# Why thin wafers leave no usable resolution

An impurity band in silicon, 32 cm⁻¹ wide, is measured in transmission through a polished wafer of uniform thickness $d$ and compared with an impurity-free wafer. The instrument function must be broad enough to smooth out the interference fringes, yet narrow enough to preserve the band's peak. The figure shows both limits, calculated for a Gaussian instrument function, a weak Lorentzian band (peak absorption 0.30 cm⁻¹) and the least favourable fringe phases.

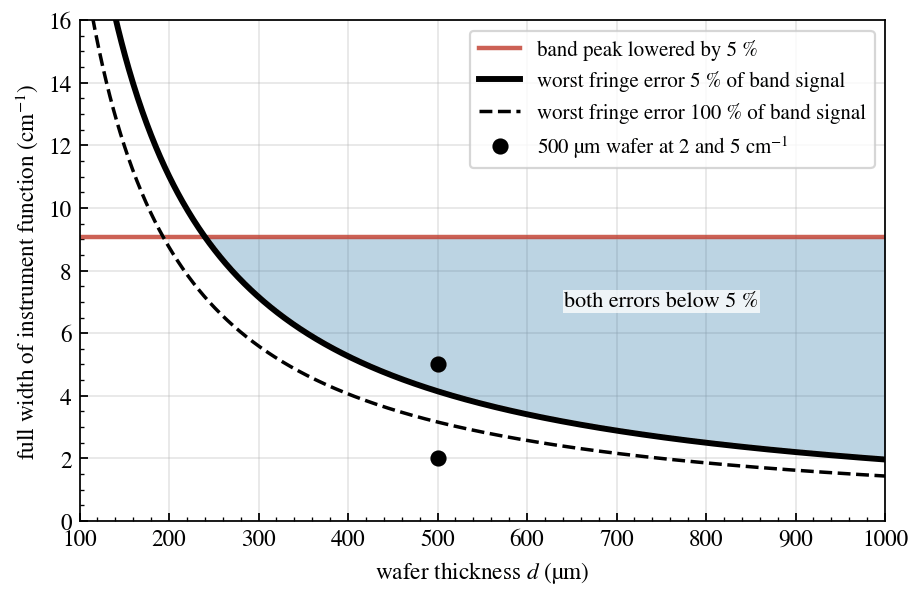

The red ceiling is flat because the band's width does not depend on $d$. The solid black floor rises towards thin wafers because the fringe spacing, $\Delta = 1/(2nd)$ with refractive index $n = 3.42$, grows as $d$ shrinks. Read $d$ at the left tip of the blue region: there $\Delta \approx 6$ cm⁻¹, so the ceiling lies at about $1.5\,\Delta$. In any thinner wafer, smoothing the fringes to this standard flattens the band too much.

Accepting larger fringe errors rescues little. The dashed curve allows twenty times the error, yet it meets the red line less than 50 µm further left. Gaussian smoothing leaves a fringe amplitude proportional to $e^{-c(w/\Delta)^2}$, where $w$ is the instrument's full width and $c$ a constant, so a modest change in $w$ changes the error enormously.